Dear colleague,

A single bond fixes the Ashkin–Teller critical line, and a single rotor, once its stiffness is given, yields the scaling dimensions of the polarisation and of the thermal operator, which vary along it.

**One bond.** Take a model adlayer on a wafer surface. Each cell of a square lattice chooses one of four registries, labelled by two spins $\sigma,\tau=\pm1$. Neighbouring cells carry the Boltzmann weight

$$\exp[\kappa(\sigma\sigma'+\tau\tau')+K_4\,\sigma\sigma'\tau\tau'],$$

with couplings in units of $k_BT$ and $\kappa>0$. This weight is $w_0=e^{2\kappa+K_4}$ when both spins agree, $w_1=e^{-K_4}$ when one differs, and $w_2=e^{-2\kappa+K_4}$ when both differ. In the order $++,+-,-+,--$ the bond matrix is

$$B=\begin{pmatrix}w_0&w_1&w_1&w_2\\ w_1&w_0&w_2&w_1\\ w_1&w_2&w_0&w_1\\ w_2&w_1&w_1&w_0\end{pmatrix}.$$

Its eigenvectors are the functions $1$, $\sigma$, $\tau$ and $\sigma\tau$, with eigenvalues

$$\lambda_0=w_0+2w_1+w_2,\qquad \lambda_1=w_0-w_2\ \text{(twice)},\qquad \lambda_2=w_0-2w_1+w_2 .$$

Kramers–Wannier duality replaces each $w_i$ by $\lambda_i/2$. All three weights are unchanged when $w_0=2w_1+w_2$, that is, on the line

$$\sinh 2\kappa=e^{-2K_4}.$$

With $r=w_2/w_1$, the weights there stand in the ratio $(2+r):1:r$, and $w_0w_2/w_1^2=e^{4K_4}$ gives $(1+r)^2=1+e^{4K_4}$.

I use without proof the equivalence of the self-dual lattice to the six-vertex model with weights $a=b=w_1$ and $c=w_1+w_2$. That model is critical for $-1\le\Delta<1$, where

$$\Delta=\frac{a^2+b^2-c^2}{2ab}=1-\frac{(1+r)^2}{2}.$$

Writing $\Delta=-\cos(\pi y/2)$ gives

$$\cos\frac{\pi y}{2}=\frac{e^{4K_4}-1}{2},\qquad r=2\cos\frac{\pi y}{4}-1 .$$

The critical line therefore covers $K_4\le\frac14\ln3$, or $0\le y<4/3$. At its end, $y=0$, the weights are $3:1:1$ and $\kappa=K_4=\frac14\ln3$. The bond then treats all unequal registries alike: this is the four-state Potts model.

**One rotor.** My second premise is the Coulomb-gas description of the line. At long distances the layer is described by an angle $\varphi$, with $\varphi$ and $-\varphi$ identified, and by the action

$$\frac{g}{4\pi}\int(\nabla\varphi)^2\,d^2x,\qquad g=4-2y .$$

The polarisation $\sigma\tau$ corresponds to $\cos\varphi$, and a temperature shift off the line to $\cos2\varphi$. A spin $\sigma$ ends a cut across which $\varphi$ changes sign. By Cardy's relation, an operator of scaling dimension $x$ belongs to a level $2\pi x/N$ above the ground state of a long cylinder of large circumference $N$, with $\hbar$ and the wave velocity equal to one.

Replace the circumference by $N$ masses joined by springs:

$$H_N=\sum_{j=1}^{N}\left[-\frac{\pi}{g}\frac{\partial^2}{\partial\varphi_j^2}+\frac{g}{4\pi}(\varphi_{j+1}-\varphi_j)^2\right].$$

A mode of wave number $q$ has frequency $2|\sin(q/2)|$, so the velocity is one and $g$ drops out of the frequencies.

For $N=1$ with periodic closure the spring disappears, leaving a free rotor. Its even eigenfunctions $\cos n\varphi$ have energies $\pi n^2/g$, so

$$x_n=\frac{n^2}{2g}.$$

For any $N$ the uniform rotation separates from the vibrations and has $N$ times the inertia. Its energies $\pi n^2/(gN)$ give the same $x_n$. One rotor thus already has the large-$N$ dimensions of the polarisation and of the thermal operator:

$$x_P=x_1=\frac{1}{4(2-y)},\qquad x_T=x_2=\frac{1}{2-y}.$$

For the spin, close the ring with $\varphi_{N+1}=-\varphi_1$. A single mass becomes an oscillator of frequency $\omega=2$ and zero-point energy $\omega/2=1$, whatever $g$ is. For $N$ masses the wave numbers shift from $2\pi j/N$ to $2\pi(j+\frac12)/N$, which raises the zero-point energy by

$$\sum_{j=0}^{N-1}\left[\sin\frac{\pi(j+\frac12)}{N}-\sin\frac{\pi j}{N}\right]=\tan\frac{\pi}{4N}.$$

The resulting dimension, $(N/2\pi)\tan(\pi/4N)$, equals 0.159, 0.132 and 0.127 for $N=1$, $N=2$ and $N=4$. It is independent of $g$ at every size and tends to $x_\sigma=1/8$.

**The exponents.** Let $t$ be the reduced temperature. The correlation length scales as $|t|^{-\nu}$. On the ordered side $\langle\sigma\rangle\sim|t|^{\beta}$ and $\langle\sigma\tau\rangle\sim|t|^{\beta_P}$, and on the line the spin correlation decays with distance $R$ as $R^{-\eta}$. Each exponent means the leading power, defined by a limit of a ratio of logarithms. The two-dimensional scaling relations $\nu=1/(2-x_T)$, $\beta=\nu x_\sigma$, $\beta_P=\nu x_P$ and $\eta=2x_\sigma$ give the general statement:

$$\nu=\frac{2-y}{3-2y},\qquad \beta=\frac{2-y}{24-16y},\qquad \beta_P=\frac{1}{12-8y},\qquad \eta=\frac14 .$$

**Comparison with the bond.** The matrix $B$ is also the transfer matrix of a single chain of cells. The inverse correlation lengths of its polarisation and spin have the ratio

$$\rho=\frac{\ln(\lambda_0/\lambda_2)}{\ln(\lambda_0/\lambda_1)}=1-\frac{\ln r}{\ln(2+r)}.$$

On a wide cylinder the same ratio is $x_P/x_\sigma=\beta_P/\beta=2/(2-y)$.

| $y$ | $K_4$ | $\kappa$ | $\nu$ | $\beta$ | $\beta_P$ | $\beta_P/\beta$ | $\rho$ |
|---|---|---|---|---|---|---|---|
| 1 | 0 | 0.441 | 1 | 0.125 | 0.250 | 2 | 2 |
| 1/2 | 0.220 | 0.303 | 0.750 | 0.0938 | 0.125 | 1.33 | 1.16 |
| 0 | 0.275 | 0.275 | 0.667 | 0.0833 | 0.0833 | 1 | 1 |

The chain gives a smaller ratio than the plane at $y=1/2$, but the same ratio in the other two rows, where the structure of the bond fixes it. At $y=1$ the two spin species decouple, so $x_P=2x_\sigma$, which requires $g=2$. At $y=0$ permutations of the four registries interchange $\sigma$, $\tau$ and $\sigma\tau$, so $x_P=x_\sigma$, which requires $g=4$. Both values agree with the premise $g=4-2y$.

The parameter $y$ runs along the critical line in the figure, which compares the chain's ratio $\rho$ with the plane's $\beta_P/\beta=2/(2-y)$. The curves meet at the Potts point, $y=0$, and cross at the decoupling point, $y=1$. Between these points the chain gives the smaller ratio; beyond $y=1$ it gives the larger one, which climbs steeply because $r$ vanishes as $y\to4/3$.

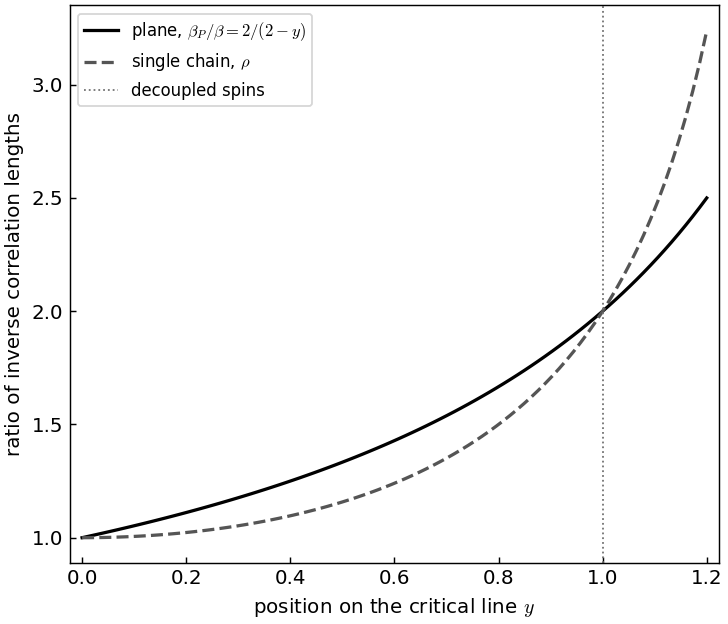

**At the Potts point.** With an assumed bond energy $J$ of 10 meV and $\kappa=K_4=J/k_BT$, the model layer orders at $T_c=4J/(k_B\ln3)$, or 423 K, with $\nu=2/3$ and $\beta=\beta_P=1/12$. Measuring $\eta$ or $\beta/\nu$ cannot tell you that a layer sits at this end point, because they are $1/4$ and $1/8$ all along the line. Measuring $\nu$ locates it through $y=(3\nu-2)/(2\nu-1)$.